# Recovering N₀α, N₀β, S₀ and T₀ from giant Zeeman lines of Zn₁₋ₓMnₓSe

## Question

I have four exciton lines of a Zn₁₋ₓMnₓSe layer at 1.5 ± 0.02 K, in two magnetic fields. The field and the light both point along $+z$, and $\sigma^+$ light raises the electron's angular momentum along $z$ by one on absorption. All values are made up for the exercise and rounded as data are. The direct Zeeman terms of the bands and the diamagnetic shift have already been subtracted.

| Line | Energy at 1 T (meV) | Energy at 5 T (meV) |
|---|---|---|
| $\sigma^+$, strong | 2792.7 | 2770.6 |
| $\sigma^-$, strong | 2837.3 | 2859.4 |
| $\sigma^+$, weak | 2812.7 | 2810.4 |
| $\sigma^-$, weak | 2817.3 | 2819.6 |

Each energy has an independent standard error of 0.2 meV. I also have:

- the Mn magnetic moment at 5 T, 0.122 ± 0.002 $\mu_B$ per cation site;
- the composition, $x=$ 0.040 ± 0.001.

How do I get the exchange constants $N_0\alpha$ and $N_0\beta$, the saturation spin $S_0$ and the temperature shift $T_0$, with their errors? And what effective electron g factor follows, if the band value is assumed to be $g^*=$ 1.1?

## Answer

The line splittings give two exchange energies, the moment turns these into exchange constants, and the ratio of splittings in the two fields gives $T_0$. The sign of the weak splitting matters, so keep the polarisation labels.

### 1. The exchange terms in the k·p matrix

Write the coupling of a carrier spin $\mathbf s$ (in units of $\hbar$) to the Mn spins as

$$H_{ex}=-\sum_i J(\mathbf r-\mathbf R_i)\,\mathbf S_i\cdot\mathbf s .$$

In the mean-field step, each $\mathbf S_i$ becomes $\langle S_z\rangle\hat z$. In the virtual-crystal step, the sum over Mn sites becomes $x$ times the sum over all cation sites. The result has the periodicity and the tetrahedral symmetry of the crystal, so at $k=0$ it doesn't mix the orbital $S$ with $X,Y,Z$, or $X,Y,Z$ with one another. With $N_0$ cations per volume, and $\alpha$ and $\beta$ the exchange integrals of the $S$ and $X$ functions,

$$H_{\Gamma_6}=-N_0\alpha\,x\langle S_z\rangle s_z,\qquad H_{p}=-N_0\beta\,x\langle S_z\rangle s_z .$$

$\Gamma_8$ is the $J=3/2$ part of the $p$ states. Two of its members are

$$|\tfrac32,\tfrac32\rangle=|1,1\rangle\uparrow,\qquad |\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|1,0\rangle\uparrow+\sqrt{\tfrac13}\,|1,1\rangle\downarrow .$$

Their mean $s_z$ is $1/2$ and $\frac12(\frac23-\frac13)=1/6$, and the other two members have the opposite values. Since $s_z$ conserves $m_J$, it has no off-diagonal elements within $\Gamma_8$. Hence $s_z\to J_z/3$, and

$$H_{\Gamma_8}=-\tfrac13N_0\beta\,x\langle S_z\rangle J_z .$$

Coupling to the split-off band $\Gamma_7$ is left out. The layer is taken as unstrained, and the exciton binding energy as equal for all four lines.

For Mn with g factor 2, the Zeeman energy is $2\mu_BB\,S_z$, so a positive field makes $\langle S_z\rangle$ negative. The model for the interacting Mn spins is

$$\langle S_z\rangle=-S_0\,B_{5/2}(y),\qquad y=\frac{5\mu_BB}{k_B\Theta},\qquad \Theta=T+T_0,$$

$$B_{5/2}(y)=\tfrac65\coth\tfrac{6y}{5}-\tfrac15\coth\tfrac y5 .$$

For free spins, $S_0=5/2$ and $T_0=0$.

### 2. The four lines

Define the exchange energies

$$A=N_0\alpha\,x|\langle S_z\rangle|,\qquad V=N_0\beta\,x|\langle S_z\rangle| .$$

The conduction states shift by $A\,m_s$ and the valence states by $V\,m_J/3$. Both are electron energies, so a line shifts by the difference.

| Line | Transition $m_J\to m_s$ | Shift |
|---|---|---|
| $\sigma^+$, strong | $-3/2\to-1/2$ | $-(A-V)/2$ |
| $\sigma^-$, strong | $+3/2\to+1/2$ | $+(A-V)/2$ |
| $\sigma^+$, weak | $-1/2\to+1/2$ | $+(A+V/3)/2$ |
| $\sigma^-$, weak | $+1/2\to-1/2$ | $-(A+V/3)/2$ |

The weak lines have one third of the strong lines' strength, because the orbital that takes part has weight $1/3$ in $|\frac32,\pm\frac12\rangle$.

Now define signed splittings, with opposite orders of subtraction:

$$D=E^{strong}_{\sigma^-}-E^{strong}_{\sigma^+}=A-V,\qquad W=E^{weak}_{\sigma^+}-E^{weak}_{\sigma^-}=A+\tfrac V3 .$$

Solving for the exchange energies gives

$$A=\frac{D+3W}{4},\qquad V=\frac{3(W-D)}{4}.$$

At 5 T the data give $D=$ 88.8 meV and $W=$ -9.2 meV. Therefore $A=$ 15.3 meV and $V=$ -73.5 meV.

### 3. The exchange constants

The lines alone can't give $N_0\alpha$ and $N_0\beta$. Multiply both by any factor, divide $S_0$ by the same factor, and every line stays where it is. The moment removes this freedom. Per cation site, in units of $\mu_B$, it is

$$m=2x|\langle S_z\rangle|,$$

so that

$$N_0\alpha=\frac{2A}{m},\qquad N_0\beta=\frac{2V}{m}.$$

The composition cancels. The results are $N_0\alpha=$ 0.251 eV and $N_0\beta=$ -1.205 eV.

If you had used $|W|$ in place of $W$, you would have found 0.477 eV and -0.979 eV. Both pairs give the same magnitudes of the two splittings; the polarisation of the weak lines decides between them.

### 4. T₀ and S₀

In the ratio of the strong splittings, the exchange constants, $x$ and $S_0$ cancel:

$$r=\frac{D(B_1)}{D(B_2)}=\frac{B_{5/2}(y_1)}{B_{5/2}(y_2)},$$

where 1 labels the lower field and 2 the higher one. The data give $r=$ 0.5023. On a grid of $\Theta$ from $T$ to $T+10$ K in steps of $1/10$ K, the right-hand side falls at every step, so it crosses the measured $r$ once on that grid. The root is $\Theta=$ 2.90 K, which gives $T_0=\Theta-T=$ 1.40 K.

The moment and the composition then give

$$S_0=\frac{m}{2x\,B_{5/2}(y_2)},$$

or $S_0=$ 1.59.

### 5. How the errors carry through

I treat the errors as small and independent, and the fields as free of error. Let $u(\cdot)$ be a standard error and $\delta$ that of one line energy.

**Exchange energies.** Each splitting has variance $2\delta^2$. From the formulas for $A$ and $V$,

$$u(A)=\frac{\sqrt5}{2}\,\delta,\qquad u(V)=\frac32\,\delta,\qquad \mathrm{cov}(A,V)=\frac34\,\delta^2 .$$

**Exchange constants.** Division by $m$ adds its relative error:

$$\left(\frac{u(N_0\alpha)}{N_0\alpha}\right)^2=\left(\frac{u(A)}{A}\right)^2+\left(\frac{u(m)}{m}\right)^2,$$

and likewise for $N_0\beta$ with $V$. The relative errors of $A$, $V$ and $m$ are 1.5%, 0.41% and 1.6%. The moment is therefore the larger source of error for both constants.

In the ratio $\rho=\beta/\alpha=V/A$ the moment cancels, but the covariance stays:

$$\left(\frac{u(\rho)}{\rho}\right)^2=\left(\frac{u(A)}{A}\right)^2+\left(\frac{u(V)}{V}\right)^2-\frac{2\,\mathrm{cov}(A,V)}{AV}.$$

Here $AV<0$, so the last term adds to the error. The result is $\rho=$ -4.80 ± 0.08.

**Temperature shift.** Let $L(y)=y\,B_{5/2}'(y)/B_{5/2}(y)$ be the logarithmic slope. Since $y\propto1/\Theta$, a small change obeys $d\ln r=-(L_1-L_2)\,d\ln\Theta$. Hence

$$\frac{u(\Theta)}{\Theta}=\frac{\sqrt2\,\delta}{L_1-L_2}\sqrt{\frac1{D_1^2}+\frac1{D_2^2}},\qquad u(T_0)=\sqrt{u(\Theta)^2+u(T)^2}.$$

With $L_1=$ 0.786 and $L_2=$ 0.117, $u(\Theta)=$ 0.031 K. If both fields lay where $L_1$ and $L_2$ are nearly equal, the same line errors would give a much larger error in $\Theta$.

**Saturation spin.** The Brillouin function passes on the error of $\Theta$ with weight $L_2$:

$$\left(\frac{u(S_0)}{S_0}\right)^2=\left(\frac{u(m)}{m}\right)^2+\left(\frac{u(x)}{x}\right)^2+\left(L_2\frac{u(\Theta)}{\Theta}\right)^2 .$$

The composition gives the largest of the three terms.

| Parameter | Value | Standard error |
|---|---|---|
| $N_0\alpha$ (eV) | 0.251 | 0.006 |
| $N_0\beta$ (eV) | -1.205 | 0.020 |
| $T_0$ (K) | 1.40 | 0.04 |
| $S_0$ | 1.59 | 0.05 |

### 6. A check with data not yet used

The weak lines at 1 T haven't entered the fit. In the model, all splittings follow the same $\langle S_z\rangle$, so the weak splitting there must be $rW(B_2)=$ -4.62 meV. The measured value is -4.6 meV. The difference is smaller than the standard error $\sqrt2\,\delta=$ 0.28 meV of that splitting.

The plot below shows the strong splitting $D$ and the weak splitting $W$ against field at $T=$ 1.5 K, calculated with the fitted parameters, and also $D$ for $T_0=0$, scaled to the measured value at 5 T. The fitted curves follow all four measured splittings, including the unused $W$ at 1 T. With $T_0=0$, $D$ rises too steeply and lies well above the measured point at 1 T.

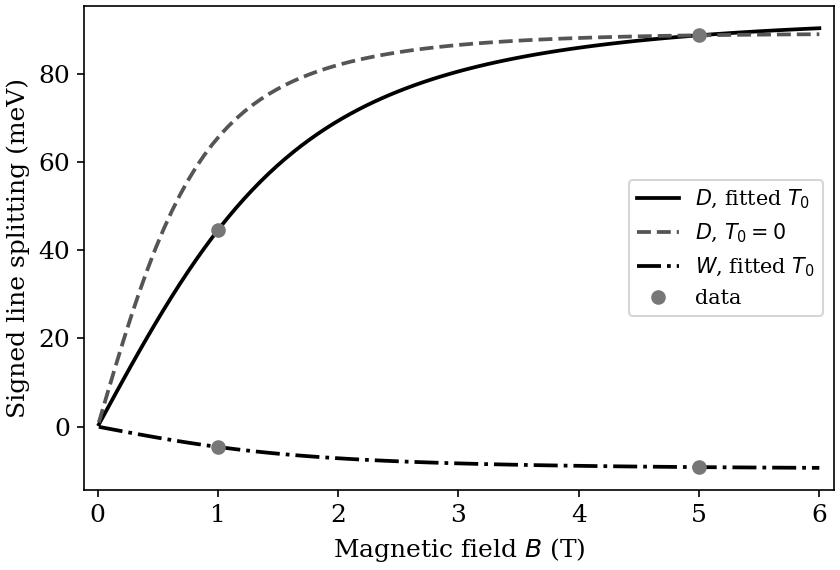

### 7. The effective g factor

With the band term restored, the electron Hamiltonian is $(g^*\mu_BB+A)\,s_z$. Its splitting, written as $g_{eff}\,\mu_BB$, gives

$$g_{eff}=g^*+\frac{N_0\alpha\,x|\langle S_z\rangle|}{\mu_BB}=g^*+\frac{A}{\mu_BB}.$$

At 1 T, the lines give $A=$ 7.7 meV and $g_{eff}=$ 134 ± 4. At 5 T, $g_{eff}=$ 54.0 ± 0.8. These errors come from the line energies, with $g^*$ held at its assumed value. The effective g factor is lower in the higher field because $|\langle S_z\rangle|$ grows by a smaller factor than $B$.